# Quantum noise kernel of an Ohmic bath

## Model and conventions

A particle with mass $M$, coordinate $q$ and momentum $p$ moves in a potential $U(q)$. It is coupled with strengths $c_j$ to harmonic oscillators of masses $m_j$ and frequencies $\omega_j$:

$$H=\frac{p^2}{2M}+U(q)+\sum_j\left[\frac{p_j^2}{2m_j}+\frac{m_j\omega_j^2}{2}\left(x_j-\frac{c_jq}{m_j\omega_j^2}\right)^2\right].$$

Expanding the square gives the free bath Hamiltonian $H_B$, a counterterm proportional to $q^2$, and a coupling $-q\xi$ with the bath force $\xi=\sum_jc_jx_j$. The problems rest on three premises.

1. At $t=0$ the density matrix is the product of a particle state and the thermal bath state $\rho_B\propto e^{-H_B/k_BT}$. Angle brackets denote averages in $\rho_B$.
2. The oscillators lie densely enough in frequency that we treat the spectral density, defined for $\omega>0$, as a continuous function:
$$J(\omega)=\frac{\pi}{2}\sum_j\frac{c_j^2}{m_j\omega_j}\,\delta(\omega-\omega_j).\tag{1}$$
3. The bath is Ohmic, with an exponential cutoff set by the time $\tau_c$:
$$J(\omega)=\eta\,\omega\,e^{-\omega\tau_c},\qquad \eta=M\gamma.\tag{2}$$

We write $\xi(t)=e^{iH_Bt/\hbar}\,\xi\,e^{-iH_Bt/\hbar}$ for the force of the freely evolving bath. The **noise kernel** is its symmetrised correlation,

$$K(t)=\tfrac12\langle\xi(t)\xi(0)+\xi(0)\xi(t)\rangle .$$

Fourier transforms are $\hat g(\omega)=\int_{-\infty}^{\infty}g(t)e^{i\omega t}dt$, and $S(\omega)=\hat K(\omega)$ is the two-sided noise spectrum. The temperature is positive unless stated otherwise, and it defines the times

$$\theta=\frac{\hbar}{k_BT},\qquad \tau_T=\frac{\theta}{\pi}.$$

## Problem 1. The meaning of γ

*Eliminate the oscillators from the Heisenberg equations. Show that for $\tau_c\to0$ the particle feels the friction force $-M\gamma\dot q$ and the fluctuating force $\xi(t)$.*

**Solution.** Each oscillator obeys $m_j\ddot x_j+m_j\omega_j^2x_j=c_jq$. With $x_j^{0}(t)$ its free motion,

$$x_j(t)=x_j^{0}(t)+\frac{c_j}{m_j\omega_j}\int_0^t\sin[\omega_j(t-s)]\,q(s)\,ds .$$

An integration by parts gives

$$x_j(t)-\frac{c_jq(t)}{m_j\omega_j^2}=x_j^0(t)-\frac{c_j}{m_j\omega_j^2}\left[q(0)\cos\omega_jt+\int_0^t\cos[\omega_j(t-s)]\,\dot q(s)\,ds\right].$$

The force of the bath on the particle is the left side multiplied by $c_j$ and summed over $j$. Therefore

$$M\ddot q+\int_0^t\Gamma(t-s)\,\dot q(s)\,ds+U'(q)=\xi(t)-\Gamma(t)\,q(0),$$

where, by (1) and (2), the friction kernel is

$$\Gamma(t)=\frac{2}{\pi}\int_0^\infty\frac{J(\omega)}{\omega}\cos\omega t\,d\omega=\frac{2\eta}{\pi}\,\frac{\tau_c}{\tau_c^2+t^2}.$$

This Lorentzian has area $2\eta$ and half-width $\tau_c$. The memory integral ends at its centre and so collects half of the area as $\tau_c\to0$. In the same limit $\Gamma(t)q(0)$ vanishes for $t>0$, which leaves

$$M\ddot q+M\gamma\,\dot q+U'(q)=\xi(t).\tag{3}$$

Thus $\gamma$ is the damping rate of the velocity.

## Problem 2. The force correlation

*Express $K(t)$ and $S(\omega)$ through $J(\omega)$.*

**Solution.** In terms of ladder operators,

$$x_j^0(t)=\sqrt{\frac{\hbar}{2m_j\omega_j}}\left(a_je^{-i\omega_jt}+a_j^\dagger e^{i\omega_jt}\right).$$

In the thermal state different oscillators are uncorrelated, $\langle a_j\rangle=\langle a_j^2\rangle=0$, and $\langle a_j^\dagger a_j\rangle=n_j=1/(e^{\theta\omega_j}-1)$. Since $2n_j+1=\coth(\theta\omega_j/2)$,

$$\langle x_j^0(t)x_j^0(0)\rangle=\frac{\hbar}{2m_j\omega_j}\left[\coth\frac{\theta\omega_j}{2}\cos\omega_jt-i\sin\omega_jt\right].$$

Reversing the order of the two operators conjugates this expression, so symmetrising keeps the real part. We multiply by $c_j^2$ and sum. By (1), a sum with weights $c_j^2/2m_j\omega_j$ becomes an integral with weight $J(\omega)/\pi$:

$$\boxed{K(t)=\frac{\hbar}{\pi}\int_0^\infty d\omega\,J(\omega)\coth\frac{\hbar\omega}{2k_BT}\,\cos\omega t}\tag{4}$$

The kernel is real and even, so the inverse Fourier transform reads $K(t)=\pi^{-1}\int_0^\infty S(\omega)\cos\omega t\,d\omega$. Comparison with (4) gives $S(\omega)=\hbar J(|\omega|)\coth(\theta|\omega|/2)$. For the Ohmic bath,

$$S(\omega)=2\eta k_BT\;u\coth u\;e^{-|\omega|\tau_c},\qquad u=\frac{\hbar\omega}{2k_BT}.\tag{5}$$

The relation $[a_j,a_j^\dagger]=1$ also gives the commutator

$$[\xi(t),\xi(s)]=-\frac{2i\hbar}{\pi}\int_0^\infty J(\omega)\sin[\omega(t-s)]\,d\omega ,$$

which is an imaginary number times the identity and is independent of temperature.

## Problem 3. The kernel in the influence functional

*Let $W_q$ be the evolution operator of the bath from $0$ to $t_f$ for a prescribed path $q(t)$. In the path integral for the reduced density matrix, a pair of paths carries the influence functional $F[q,q']=\mathrm{Tr}\,(W_q\,\rho_B\,W_{q'}^\dagger)$. Find its modulus.*

**Solution.** We pass to the interaction picture with respect to $H_B$; the free evolution factors cancel in the trace. The commutator of two forces is a number, so the Magnus series for the time-ordered exponential stops after its second term. That term and the counterterm both contribute phases:

$$W_q=e^{i\phi[q]}\exp\left[\frac{i}{\hbar}\int_0^{t_f}q(t)\,\xi(t)\,dt\right],\qquad\phi\ \text{real}.$$

By the Baker–Campbell–Hausdorff formula, $W_{q'}^\dagger W_q$ equals a further phase factor times $e^{iX}$, where

$$X=\frac1\hbar\int_0^{t_f}y(t)\,\xi(t)\,dt,\qquad y=q-q'.$$

The operator $X$ is Hermitian and linear in the bath coordinates and momenta, and $\rho_B$ is Gaussian with zero mean. Wick's theorem then gives $\langle e^{iX}\rangle=e^{-\langle X^2\rangle/2}$. In $\langle X^2\rangle$ the weight $y(t)y(s)$ is symmetric under exchange of the two times, so the commutator drops out:

$$|F[q,q']|=\exp\left[-\frac{1}{2\hbar^2}\int_0^{t_f}\!dt\int_0^{t_f}\!ds\;y(t)\,K(t-s)\,y(s)\right].\tag{6}$$

The kernel that describes the force fluctuations in (3) therefore also sets the suppression of interference between two paths.

## Problem 4. The kernel at finite cutoff

*Evaluate (4) for the spectral density (2).*

**Solution.** For $\omega>0$ the geometric series gives

$$\coth\frac{\theta\omega}{2}=1+2\sum_{n=1}^\infty e^{-n\theta\omega}.$$

Each term leads to an integral of the form

$$f(s)=\int_0^\infty\omega\,e^{-s\omega}\cos\omega t\,d\omega=\mathrm{Re}\,\frac{1}{(s+it)^2}=\frac{s^2-t^2}{(s^2+t^2)^2},$$

with $s=\tau_c+n\theta$. The integral of the absolute value of the integrand is at most $1/s^2$. These bounds have a finite sum over $n$, so we may integrate term by term:

$$K(t)=\frac{\hbar\eta}{\pi}\left[f(\tau_c)+2\sum_{n=1}^\infty f(\tau_c+n\theta)\right].\tag{7}$$

The first term is the vacuum contribution, and the sum is the thermal contribution. With the trigamma function $\psi'(z)=\sum_{n=0}^\infty(n+z)^{-2}$ the result takes the closed form

$$K(t)=\frac{\hbar\eta}{\pi}\,\mathrm{Re}\left[\frac{1}{(\tau_c+it)^2}+\frac{2}{\theta^2}\,\psi'\!\left(1+\frac{\tau_c+it}{\theta}\right)\right].\tag{8}$$

## Problem 5. Times beyond the cutoff

*(a) Find the limit $K_0(t)$ of the kernel for $\tau_c\to0$ at fixed $t\neq0$. (b) Bound the difference $K-K_0$. (c) Find the behaviour of $K$ for $t\to\infty$ at fixed $\tau_c$.*

**Solution.** (a) We set $\tau_c=0$ in the rational functions of (7); part (b) shows that this gives the limit. The numbers $(n\theta+it)^{-2}$ and $(-n\theta+it)^{-2}$ are complex conjugates, so the bracket becomes a sum over all integers. The partial-fraction expansion $\sum_{n\in\mathbb Z}(n+z)^{-2}=\pi^2/\sin^2\pi z$ at $z=it/\theta$ yields

$$\sum_{n=-\infty}^{\infty}\frac{1}{(n\theta+it)^2}=-\frac{\pi^2}{\theta^2\sinh^2(\pi t/\theta)},$$

where the minus sign comes from $\sin ix=i\sinh x$. Multiplying by $\hbar\eta/\pi$, we obtain

$$\boxed{K_0(t)=-\frac{\pi M\gamma\,(k_BT)^2}{\hbar}\,\frac{1}{\sinh^2(\pi k_BTt/\hbar)}}\qquad(t\neq0).\tag{9}$$

This function is negative: in the limit $\tau_c\to0$ the forces at two different times are anticorrelated.

(b) The cutoff changes the vacuum term by

$$f(\tau_c)-f(0)=\frac{\tau_c^2(\tau_c^2+3t^2)}{t^2(\tau_c^2+t^2)^2}\le\frac{3\tau_c^2}{t^4}.$$

For the thermal terms we use $|f'(s)|\le2(s^2+t^2)^{-3/2}$ and the mean value theorem. This bound decreases with $s$, so the sum over $n\ge1$ is smaller than the integral over $n$ from zero:

$$2\sum_{n=1}^\infty|f(\tau_c+n\theta)-f(n\theta)|\le4\tau_c\int_0^\infty\frac{dn}{(n^2\theta^2+t^2)^{3/2}}=\frac{4\tau_c}{\theta t^2}.$$

Adding the two parts gives

$$|K-K_0|\le\frac{\hbar\eta}{\pi t^2}\left(\frac{3\tau_c^2}{t^2}+\frac{4\tau_c}{\theta}\right).\tag{10}$$

Division by $|K_0|$ turns this into a bound on the relative difference:

$$\left|\frac{K}{K_0}-1\right|\le\varepsilon(t)=\left[\frac{\sinh(t/\tau_T)}{t/\tau_T}\right]^2\left(\frac{3\tau_c^2}{t^2}+\frac{4\tau_c}{\theta}\right).\tag{11}$$

Formula (9) thus represents the kernel wherever $\varepsilon\ll1$. For $|t|$ up to the order of $\tau_T$, the two conditions $\tau_c\ll|t|$ and $\tau_c\ll\theta$ ensure this.

(c) Two integrations by parts in $K=\pi^{-1}\int_0^\infty S\cos\omega t\,d\omega$ give

$$K(t)=-\frac{1}{\pi t^2}\left[S'(0^+)+\int_0^\infty S''(\omega)\cos\omega t\,d\omega\right].$$

The last integral tends to zero by the Riemann–Lebesgue lemma. From (5), $S'(0^+)=-2\eta k_BT\tau_c$, and hence

$$K(t)\simeq\frac{2\eta k_BT\,\tau_c}{\pi t^2}\qquad(t\to\infty).\tag{12}$$

The exponential cutoff leaves a positive tail proportional to $\tau_c$, which outlasts the exponentially decaying $K_0$. At fixed $\tau_c$ and $T>0$, the interval in which (9) applies therefore has an upper end as well as a lower one.

## Problem 6. Zero temperature

*Find the kernel at $T=0$ and its area. Compare (9) with it at short and long times.*

**Solution.** Since $|f(s)|\le1/s^2$, the thermal part of the bracket in (7) is at most $\pi^2/3\theta^2$ in magnitude, and it vanishes as $T\to0$. What remains is

$$K(t)\big|_{T=0}=\frac{\hbar\eta}{\pi}\,\frac{\tau_c^2-t^2}{(\tau_c^2+t^2)^2}.$$

The second fraction is the derivative of $t/(\tau_c^2+t^2)$. The positive peak at $|t|<\tau_c$ therefore has area $\hbar\eta/\pi\tau_c$, and the two negative wings together have the opposite area. The total area is zero. For $|t|\gg\tau_c$,

$$\boxed{K(t)\big|_{T=0}\simeq-\frac{\hbar M\gamma}{\pi t^2}}\tag{13}$$

The limit $T\to0$ of (9) gives the same expression, as we see by writing

$$K_0(t)=-\frac{\hbar\eta}{\pi t^2}\left[\frac{t/\tau_T}{\sinh(t/\tau_T)}\right]^2 .$$

For $|t|\ll\tau_T$ the bracket tends to one, and $K_0$ follows the vacuum power law. For $|t|\gg\tau_T$,

$$K_0(t)\simeq-\frac{4\pi\eta(k_BT)^2}{\hbar}\,e^{-2|t|/\tau_T}.$$

The decay rate $2/\tau_T=2\pi k_BT/\hbar$ is the first bosonic Matsubara frequency.

## Problem 7. From a negative tail to white noise

*(a) Find the area $A(t_0)=\int_{-t_0}^{t_0}K\,dt$ for $\tau_c\to0$, and from it the decay rate of $|F|$ for two paths at constant separation. (b) Show that the full kernel tends to $2M\gamma k_BT\,\delta(t)$ at high temperature. (c) Bound the variance of the force averaged over a Gaussian time window.*

**Solution.** (a) The kernel is bounded and falls off as in (12), so it is integrable. Its total area is $S(0)=2\eta k_BT$ for every $\tau_c$. By (10), the area outside $|t|=t_0$ tends to that of $K_0$. For $t>0$ we can write $K_0=\eta k_BT\,\frac{d}{dt}\coth(t/\tau_T)$, which gives

$$\int_{|t|>t_0}K_0\,dt=-2\eta k_BT\left[\coth\frac{t_0}{\tau_T}-1\right].$$

Subtracting this from the total area, we find

$$A(t_0)=2\eta k_BT\coth\frac{t_0}{\tau_T}.\tag{14}$$

The area is positive although (9) is negative. The full kernel thus contains a positive peak at the origin, which (9) does not describe and which outweighs the wings by $2\eta k_BT$.

For a constant separation $y=y_0$, the derivative of the double integral in (6) with respect to $t_f$ is $y_0^2A(t_f)$. Hence

$$-\frac{d\ln|F|}{dt_f}=\frac{\eta k_BT\,y_0^2}{\hbar^2}\coth\frac{t_f}{\tau_T},$$

and the rate settles at $\eta k_BTy_0^2/\hbar^2$ for $t_f\gg\tau_T$.

(b) Let $g(t)$ be a smooth, rapidly decreasing test function. Parseval's theorem gives $\int Kg\,dt=(2\pi)^{-1}\int S\hat g\,d\omega$, and dominated convergence lets us put $\tau_c=0$ in (5). The expansion

$$u\coth u=1+\sum_{n=1}^\infty\frac{2u^2}{u^2+n^2\pi^2},$$

together with $\sum_{n\ge1}n^{-2}=\pi^2/6$, implies

$$1\le u\coth u\le1+\frac{u^2}{3}.\tag{15}$$

With $u^2/3=\theta^2\omega^2/12$ and $g(0)=(2\pi)^{-1}\int\hat g\,d\omega$, it follows that

$$\left|\frac{1}{2\eta k_BT}\int Kg\,dt-g(0)\right|\le\frac{\theta^2}{24\pi}\int_{-\infty}^\infty\omega^2|\hat g(\omega)|\,d\omega .$$

The right side vanishes as $\theta\to0$. In the sense of distributions, with the cutoff removed first,

$$\boxed{K(t)\simeq2M\gamma\,k_BT\,\delta(t)}\qquad(T\to\infty).\tag{16}$$

(c) Define $\bar\xi=\int w(t)\xi(t)\,dt$ with $w(t)=e^{-t^2/2\sigma^2}/(\sqrt{2\pi}\,\sigma)$. Then

$$\langle\bar\xi^2\rangle=\frac{1}{2\pi}\int_{-\infty}^\infty S(\omega)\,e^{-\omega^2\sigma^2}d\omega .$$

The white spectrum $2\eta k_BT$ gives $\eta k_BT/(\sqrt\pi\,\sigma)$. The mean of $\omega^2$ under the Gaussian weight is $1/2\sigma^2$, so for $\tau_c\to0$ the inequality (15) yields

$$1\le\frac{\langle\bar\xi^2\rangle}{\eta k_BT/(\sqrt\pi\,\sigma)}\le1+\frac{\theta^2}{24\sigma^2}.\tag{17}$$

For this average, high temperature means $\hbar/k_BT\ll\sigma$.

## Problem 8. The shunt resistor of a Nb SQUID

*A niobium SQUID is held at $T$ = 4.2 K. Model each junction as a Josephson element in parallel with a capacitance $C$ and a shunt resistor, and treat each shunt as an independent bath of the form (2) at this temperature. Take as assumed model parameters a resistance $R$ = 5 Ω, a cutoff time $\tau_c$ = 10 fs and a mean junction voltage $V$ = 0.1 mV.*

*(a) Find the current noise kernel of one shunt and its time scales. (b) Compare (9) with (8). (c) For $\tau_c\to0$, compare the noise with white noise, both at the Josephson frequency and in a Gaussian window with $\sigma$ = 10 ps.*

**Solution.** (a) Let $\Phi$ be the time integral of the junction voltage, so that the superconducting phase difference is $2e\Phi/\hbar$, with $e$ the elementary charge. Kirchhoff's current law reads

$$C\ddot\Phi+\frac{\dot\Phi}{R}+\frac{\partial U}{\partial\Phi}=I_N(t),$$

where $U$ contains the Josephson, loop and bias energies and $I_N$ is the noise current of the shunt. This is (3) with

$$q\to\Phi,\qquad M\to C,\qquad\gamma\to\frac{1}{RC},\qquad\xi\to I_N .$$

The product $\eta=M\gamma$ becomes $1/R$, and (9) becomes the symmetrised current correlation

$$K_0(t)=-\frac{\pi(k_BT)^2}{\hbar R}\,\frac{1}{\sinh^2(t/\tau_T)}.$$

Both $C$ and $U$ have dropped out, so no material constant of niobium enters. The values below that depend on $R$, $\tau_c$ or $V$ are those of the model shunt.

The temperature fixes $\theta$ = 1.82 ps and $\tau_T$ = 0.579 ps. The exponential tail of $K_0$ has the decay time $\tau_T/2$ = 0.289 ps. The prefactor is $\pi(k_BT)^2/\hbar R$ = 2.00 × 10⁻¹¹ A².

(b) With $\tau_c/\theta$ = 0.00550, equations (8), (9) and (11) give:

| $t$ (ps) | $K$ from (8) (A²) | $K_0$ from (9) (A²) | bound $\varepsilon$ |
|---|---|---|---|
| 0.1 | −6.45 × 10⁻¹⁰ | −6.65 × 10⁻¹⁰ | 0.053 |
| 0.5 | −2.11 × 10⁻¹¹ | −2.11 × 10⁻¹¹ | 0.030 |
| 1 | −2.71 × 10⁻¹² | −2.70 × 10⁻¹² | 0.055 |
| 3 | 3.88 × 10⁻¹⁵ | −2.53 × 10⁻¹⁵ | 6.5 |

At the first three times the bound is below one tenth, and (9) describes the anticorrelation of the current to that accuracy. At the last time the bound exceeds one and the full kernel is positive, the sign of the cutoff tail (12).

Two dips in $|K|$, one near $\tau_c$ and one between 1 and 3 ps, mark the sign changes that enclose the negative part of the kernel, plotted here on logarithmic axes for $T$ = 4.2 K, $R$ = 5 Ω and $\tau_c$ = 10 fs. Well inside this interval $|K|$ follows $|K_0|$, which turns from the vacuum law $1/t^2$ to exponential decay around $\tau_T$. Outside it the kernel is positive: it levels off in the central peak at short times and approaches the cutoff tail (12) at long times.

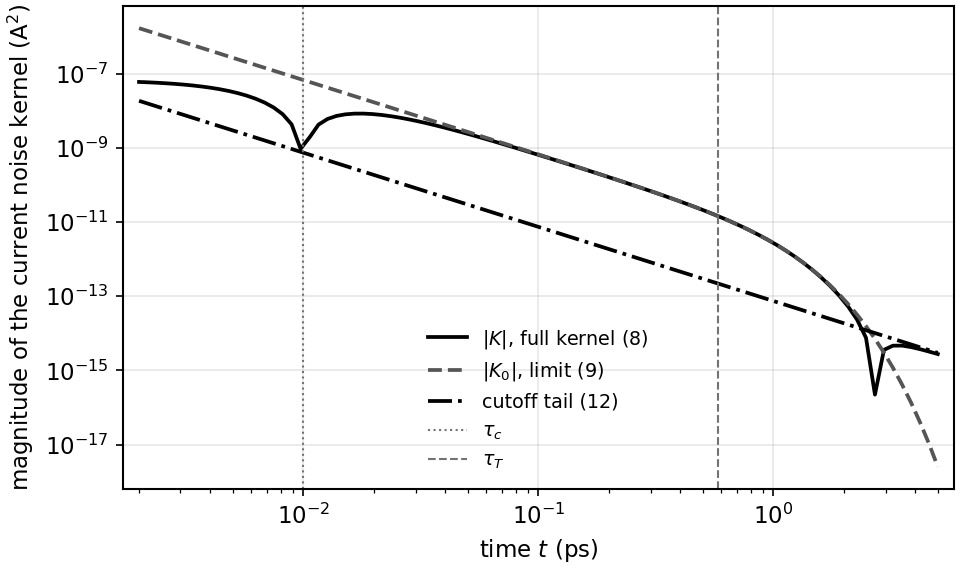

(c) The white-noise limit (16) is $K(t)=(2k_BT/R)\,\delta(t)$. Adding positive and negative frequencies gives the one-sided spectral density $4k_BT/R$ = 4.64 × 10⁻²³ A²/Hz. By (5), the quantum spectrum is larger by the factor $u\coth u$. The argument $u$ reaches one at the frequency $k_BT/\pi\hbar$ = 175 GHz.

At the mean voltage $V$ the phase advances at the mean rate $\omega_J=(2e/\hbar)\,V$, which corresponds to $\omega_J/2\pi$ = 48.4 GHz. At this frequency $u=eV/k_BT$ = 0.276, and

$$\frac{S(\omega_J)}{2k_BT/R}=\frac{eV}{k_BT}\coth\frac{eV}{k_BT}.$$

The spectrum at the Josephson frequency therefore exceeds the white value by 2.5 %. By (15) the relative excess is at most $(eV/k_BT)^2/3$, which is small for voltages well below $k_BT/e$ = 0.362 mV.

For the Gaussian window, white noise gives the root-mean-square current $[k_BT/(\sqrt\pi R\sigma)]^{1/2}$ = 809 nA. By (17), the quantum kernel raises the variance of this averaged current by at most 0.14 %.